# Spontaneous magnetisation from spins a finite distance apart

**Student:** The coexistence curve of an adsorbed layer concerns its coverage, yet Szegő's theorem evaluates a correlation between two sites. What assumption connects them?

**Lecturer:** That the two sites are infinitely far apart. To see where this enters, fix the model. We represent methane on graphite by an infinite, uniform square lattice with occupations $\nu_i=0$ or $1$, an energy $-\varepsilon<0$ for each occupied pair of nearest neighbours, and a chemical potential $\mu$. With $\sigma_i=2\nu_i-1$,

$$-\varepsilon\sum_{\langle ij\rangle}\nu_i\nu_j-\mu\sum_i\nu_i=-\frac{\varepsilon}{4}\sum_{\langle ij\rangle}\sigma_i\sigma_j-\Big(\varepsilon+\frac{\mu}{2}\Big)\sum_i\sigma_i+\text{const}.$$

This is an Ising model with the reduced coupling $K=\varepsilon/4k_BT$, and its field vanishes at $\mu=-2\varepsilon$. Below $T_c$ two phases coexist there, with $\langle\sigma\rangle=\pm M$ and coverages $(1\pm M)/2$. The spontaneous magnetisation $M$ is therefore the width of the coexistence curve.

**Student:** And what does a pair of sites tell me about that width?

**Lecturer:** Take two sites $n$ diagonal steps apart, and let $P_n$ be the probability that one is filled and the other empty. Then $C_n=\langle\sigma_{0,0}\sigma_{n,n}\rangle=1-2P_n$, which is the same in both phases because they are related by spin reversal. In a pure phase correlations factorise at infinite distance, so $C_n\to M^2$. At finite distance we define the apparent width $M_n=\sqrt{C_n}$.

We start from the Toeplitz form that the Pfaffian solution gives for the diagonal correlation in zero field. For horizontal and vertical couplings $K_h$ and $K_v$,

$$C_n=\det[\varphi_{i-j}]_{i,j=0}^{n-1},\qquad \varphi(z)=\left(\frac{1-k/z}{1-kz}\right)^{1/2},\qquad k=\frac{1}{\sinh(2K_h)\sinh(2K_v)}.\tag{1}$$

The root is chosen so that $\varphi(1)=1$. For any function $f$ on the unit circle, $f_m$ denotes the coefficient of $z^m$ in its Fourier series, with $z=e^{i\theta}$.

## Where the assumption enters

**Student:** How do you get the limit of a determinant whose size grows without bound?

**Lecturer:** Below $T_c$ we have $k<1$. Both $1-k/z$ and $1-kz$ then have positive real parts on the circle, so $\varphi$ has zero winding and $g=\ln\varphi$ is single-valued. Expanding the two logarithms gives

$$g_0=0,\qquad g_m=-g_{-m}=\frac{k^m}{2m}\quad(m\ge1).$$

The strong Szegő theorem requires $\sum|g_m|$ and $\sum|m||g_m|^2$ to converge, which they do for $k<1$. It states that the determinant divided by $e^{ng_0}$ tends to $\exp\sum_{m\ge1}m\,g_mg_{-m}$. Hence

$$\lim_{n\to\infty}C_n=\exp\Big(-\sum_{m\ge1}\frac{k^{2m}}{4m}\Big)=(1-k^2)^{1/4},$$

$$M=\left[1-\big(\sinh(2K_h)\sinh(2K_v)\big)^{-2}\right]^{1/8}.\tag{2}$$

Our layer is isotropic, so the critical point $k=1$ lies at $K_c=\tfrac12\ln(1+\sqrt2)$. Put $t=1-T/T_c$, so that $K=K_c/(1-t)$, and define

$$\kappa=-\ln k=2\ln\sinh\frac{2K_c}{1-t}=4\sqrt{2}K_c\,t+O(t^2).$$

Since $1-k^2=2\kappa+O(\kappa^2)$, the width behaves as $M\simeq(8\sqrt2K_c)^{1/8}\,t^{1/8}$ for $t\to0$. The exponent is $\beta=1/8$ and the amplitude is 1.2224. We used $n\to\infty$ at fixed temperature twice: to identify $C_n$ with $M^2$, and to apply Szegő's theorem.

**Student:** A limit is hardly an assumption. Why can't I choose one large $n$ and use it for the whole curve?

**Lecturer:** Because for the ratio $M_n/M$ the limits $n\to\infty$ and $t\to0$ do not commute. At fixed $t>0$ the ratio tends to 1 as $n\to\infty$. Now hold $n$ fixed and let $k\to1$. The symbol tends to $e^{i(\pi-\theta)/2}$ for $0<\theta<2\pi$, and since $|\varphi|=1$ its coefficients tend to those of this function, $\varphi_m=2/[\pi(2m+1)]$. The matrix in (1) becomes a Cauchy matrix, and Cauchy's determinant formula gives

$$C_n(T_c)=\Big(\frac2\pi\Big)^n\prod_{l=1}^{n-1}\Big(1-\frac1{4l^2}\Big)^{l-n}.\tag{3}$$

This is positive for every $n$, while $M$ vanishes at $T_c$. Whichever $n$ you choose, the ratio $M_n/M$ diverges as $t\to0$.

## The first correction

**Student:** Szegő's theorem as you stated it has no remainder. How can you say anything about finite $n$ below $T_c$?

**Lecturer:** With the Geronimo–Case–Borodin–Okounkov identity, which holds under the same conditions. Factorise the symbol as $\varphi=\varphi_+\varphi_-$, where $\ln\varphi_+$ contains the positive powers of $z$ and $\ln\varphi_-$ the negative ones. Here $\varphi_+=(1-kz)^{-1/2}$ and $\varphi_-=(1-k/z)^{1/2}$. Form the ratios

$$b=\frac{\varphi_-}{\varphi_+}=\sqrt{(1-kz)(1-k/z)},\qquad c=\frac1b .$$

Both are unchanged by $z\to1/z$, so $b_{-m}=b_m$ and $c_{-m}=c_m$. The identity expresses the finite determinant as its Szegő limit times a Fredholm determinant:

$$C_n=M^2\det(1+AB),\qquad A_{ij}=-b_{n+1+i+j},\qquad B_{ij}=c_{n+1+i+j},\tag{4}$$

with $i,j=0,1,2,\dots$ The whole dependence on $n$ now sits in the Fourier coefficients of index greater than $n$.

**Student:** You have traded a finite determinant for an infinite one. What have we gained?

**Lecturer:** The new entries are small at large $n$ and have a definite sign. Write $b_m=\oint z^{m-1}b(z)\,dz/2\pi i$ for $m\ge1$, and likewise $c_m$, and shrink the contour onto the cut $0<z<k$. Just above the cut $\sqrt{1-k/z}=+i\sqrt{k/z-1}$, and just below it the sign is reversed. With $z=ku$ this gives

$$-b_m=\frac{k^m}{\pi}\int_0^1u^{m-3/2}\sqrt{(1-u)(1-k^2u)}\,du,$$

$$c_m=\frac{k^m}{\pi}\int_0^1\frac{u^{m-1/2}\,du}{\sqrt{(1-u)(1-k^2u)}}.\tag{5}$$

Both are positive and fall off at least as fast as $k^m$.

The term of first order in $AB$ in the determinant is the trace, $S_n=\operatorname{tr}AB$. An index $m=n+1+i+j$ arises from $m-n$ pairs $(i,j)$, so

$$S_n=\sum_{m>n}(m-n)(-b_m)\,c_m .$$

Insert (5), with $v$ as the second integration variable, and use $\sum_{p\ge0}(p+1)w^p=(1-w)^{-2}$ at $w=k^2uv$:

$$S_n=\frac{k^{2n+2}}{\pi^2}\int_0^1\!\!\int_0^1\frac{u^{n-1/2}\,v^{n+1/2}}{(1-k^2uv)^2}\sqrt{\frac{(1-u)(1-k^2u)}{(1-v)(1-k^2v)}}\;du\,dv.\tag{6}$$

The first correction to the width is then $M_n/M-1\simeq S_n/2$.

**Student:** That is the first term of a series. Why should I believe that the others don't undo it?

**Lecturer:** Because we can bound them together. By (5), each entry of $A$ is the integral of $(ku)^{i+j}$ against one positive weight. For a real vector $y$, the form $\sum y_iA_{ij}y_j$ is then the integral of the square $[\sum_i y_i(ku)^i]^2$ against that weight, so $A$ is positive semidefinite. The same argument applies to $B$, and both matrices have finite trace.

The nonzero eigenvalues $\lambda_j$ of $AB$ are those of $A^{1/2}BA^{1/2}$, so they are positive, and their sum is $S_n$. For positive numbers,

$$1+\sum_j\lambda_j\le\prod_j(1+\lambda_j)\le\exp\sum_j\lambda_j .$$

Taking square roots in (4) gives

$$\sqrt{1+S_n}\;\le\;\frac{M_n}{M}\;\le\;e^{S_n/2}.\tag{7}$$

This holds for every $n\ge1$ and every $T<T_c$ in the model. The apparent coexistence curve is wider than the true one. Both bounds begin with $1+S_n/2$, and for small $S_n$ they differ by $S_n^2/4$ to leading order.

## The length that decides

**Student:** I can't read a size off a double integral. What must the separation be compared with?

**Lecturer:** Let $n\to\infty$ at fixed $k$. The powers of $u$ and $v$ confine both variables to within about $1/n$ of 1. If $n(1-k^2)\gg1$, we may set $u=v=1$ in the factors that contain $k^2$. What remains are two beta integrals, which tend to $\Gamma(3/2)\,n^{-3/2}$ and $\Gamma(1/2)\,n^{-1/2}$, with product $\pi/2n^2$. Thus

$$S_n\simeq\frac{k^{2n+2}}{2\pi n^2(1-k^2)^2}.\tag{8}$$

With a site spacing $d$, the separation is $L=\sqrt{2}nd$. The exponential factor is $k^{2n}=e^{-L/\xi}$, which defines the correlation length

$$\xi=\frac{d}{\sqrt{2}\kappa}.$$

It diverges as $1/t$. Treating the sites as infinitely far apart amounts to taking $x=n\kappa=L/2\xi$ to infinity.

**Student:** But I read the exponent close to $T_c$, where $n(1-k^2)$ is small. Then (8) is no use to me.

**Lecturer:** There we take $\kappa\to0$ and $n\to\infty$ at fixed $x$. In (5) put $u=e^{-\kappa(s-1)}$ and $y=m\kappa$. To leading order $1-u=\kappa(s-1)$ and $1-k^2u=\kappa(s+1)$, while $k^mu^m=e^{-ys}$. The integrals become modified Bessel functions of the second kind, written $\mathcal K_0$ and $\mathcal K_1$:

$$c_m\simeq\frac1\pi\int_1^\infty\frac{e^{-ys}\,ds}{\sqrt{s^2-1}}=\frac{\mathcal K_0(y)}{\pi},\qquad -b_m\simeq\frac{\kappa^2}{\pi}\int_1^\infty e^{-ys}\sqrt{s^2-1}\,ds=\frac{\kappa^2\mathcal K_1(y)}{\pi y}.$$

The sum over $m$ turns into an integral in which $\kappa$ cancels:

$$S(x)=\frac1{\pi^2}\int_x^\infty\frac{y-x}{y}\,\mathcal K_0(y)\mathcal K_1(y)\,dy=\frac{x^2(\mathcal K_1^2-\mathcal K_0^2)-x\,\mathcal K_0\mathcal K_1+\tfrac12\mathcal K_0^2}{\pi^2}.\tag{9}$$

In the last form the argument is $x$. To verify it, use $\mathcal K_0'=-\mathcal K_1$ and $\mathcal K_1'=-\mathcal K_0-\mathcal K_1/x$. Both forms have the second derivative $\mathcal K_0\mathcal K_1/\pi^2x$, and both vanish at infinity together with their slopes. The integral also shows that $S(x)$ decreases as $x$ grows.

## The size for the adsorbed layer

**Student:** Then give me numbers for methane on graphite.

**Lecturer:** They will be those of our model layer, which needs a length and an energy. For the length, take the compiled room-temperature lattice constant of graphite, $a$ = 2.461 Å (Wikipedia), and use it unchanged at low temperature. We assume that each site of the square lattice occupies the area of 3 hexagonal surface cells, each of area $\sqrt3a^2/2$. This gives $d$ = 3.97 Å. For the energy, we assume $T_c$ = 70 K, which corresponds to $\varepsilon=4K_ck_BT_c$ = 10.6 meV.

Let the occupations be compared across $n$ = 50 diagonal steps, a distance $L$ = 28.0 nm. In the table $M$ comes from (2), $S_n$ from (6), and the range of the excess width $M_n/M-1$ from (7).

| $t$ | $T_c-T$ (K) | $\xi$ (nm) | $M$ | $S_n$ | Lower bound on excess (%) | Upper bound on excess (%) |
|---|---|---|---|---|---|---|
| 0.001 | 0.070 | 112 | 0.515 | 0.118 | 5.72 | 6.06 |
| 0.003 | 0.21 | 37.4 | 0.591 | 0.0243 | 1.21 | 1.22 |
| 0.01 | 0.70 | 11.2 | 0.686 | 8.94 × 10⁻⁴ | 0.0447 | 0.0447 |
| 0.03 | 2.1 | 3.67 | 0.783 | 9.13 × 10⁻⁷ | 4.57 × 10⁻⁵ | 4.57 × 10⁻⁵ |

The scaling form (9) reproduces each of these values of $S_n$ within one per cent. In the first row $x$ = 0.125, which violates the condition for (8), and that formula would give 1.99, more than ten times the value from (6). At $T_c$ itself, (3) gives an apparent width of 0.493, where the true width is zero.

**Student:** Even in the first row the width is off by less than a tenth. Does that matter for the exponent?

**Lecturer:** It does, because the width itself varies slowly with $t$. Define an effective exponent as the slope of the chord on a logarithmic plot between $t_a$ = 0.001 and $t_b$ = 0.01:

$$\beta_n=\frac{\ln[M_n(t_b)/M_n(t_a)]}{\ln(t_b/t_a)}.$$

At infinite separation, (2) gives $\beta_\infty$ = 0.1241, within one per cent of $1/8$. Applying (7) at both temperatures gives

$$\frac{\ln[1+S_n(t_b)]-S_n(t_a)}{2\ln(t_b/t_a)}\le\beta_n-\beta_\infty\le\frac{S_n(t_b)-\ln[1+S_n(t_a)]}{2\ln(t_b/t_a)}.$$

For our separation $\beta_n$ lies between 0.0988 and 0.1002. The excess width is larger at the point nearer to $T_c$, so it flattens the plot and lowers the slope by about a fifth.

The plot below shows, on logarithmic axes, the true width $M$ and the bounds (7) on $M_n$ for $n$ = 50, with $S_n$ taken from the scaling form (9). At $t_b$ the three curves are indistinguishable, but at $t_a$ both bounds already lie above $M$. Closer to $T_c$ the true width keeps falling with slope $1/8$, while the apparent width levels off, since at $T_c$ it must reach the value 0.493 given by (3).

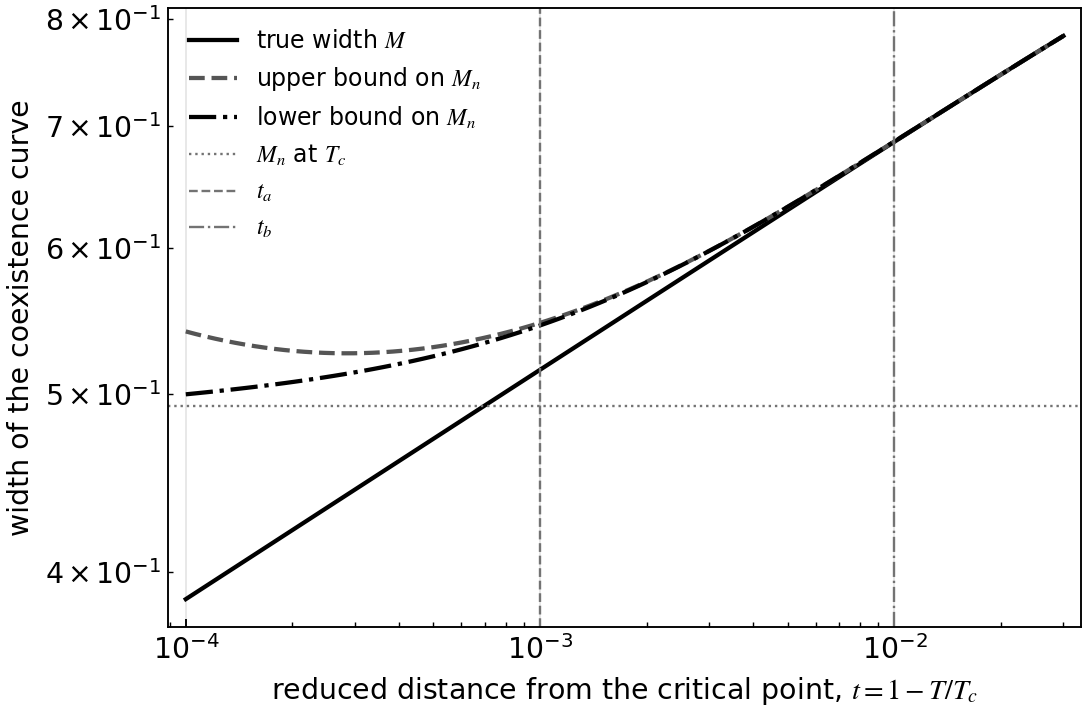

**Student:** So has the coexistence curve moved, or has my estimate of it?

**Lecturer:** Your estimate. The mean coverages of the infinite layer are still $(1\pm M)/2$ with $M$ from (2). The difference $C_n-M^2$ is four times the covariance of the two occupations within one phase, and by taking $\sqrt{C_n}$ as the width you count that covariance as long-range order.

**Student:** Then how far from $T_c$ must I stay for the estimate to be good to a relative tolerance $\delta$?

**Lecturer:** By (7) it suffices that $S_n\le2\ln(1+\delta)$. In the scaling form this means $x\ge x_*$, where $S(x_*)=2\ln(1+\delta)$. For $\delta$ = 1 % the root is $x_*$ = 0.416, so the separation must be at least 0.83 correlation lengths. With $\kappa\simeq4\sqrt2K_ct$ and $n=L/\sqrt2d$, the condition becomes

$$T_c-T\;\ge\;\frac{x_*\,d}{4K_c\,L}\,T_c .$$

For the model layer probed across 28.0 nm, this excludes the last 0.23 K below $T_c$, and the excluded interval shrinks in proportion to $1/L$.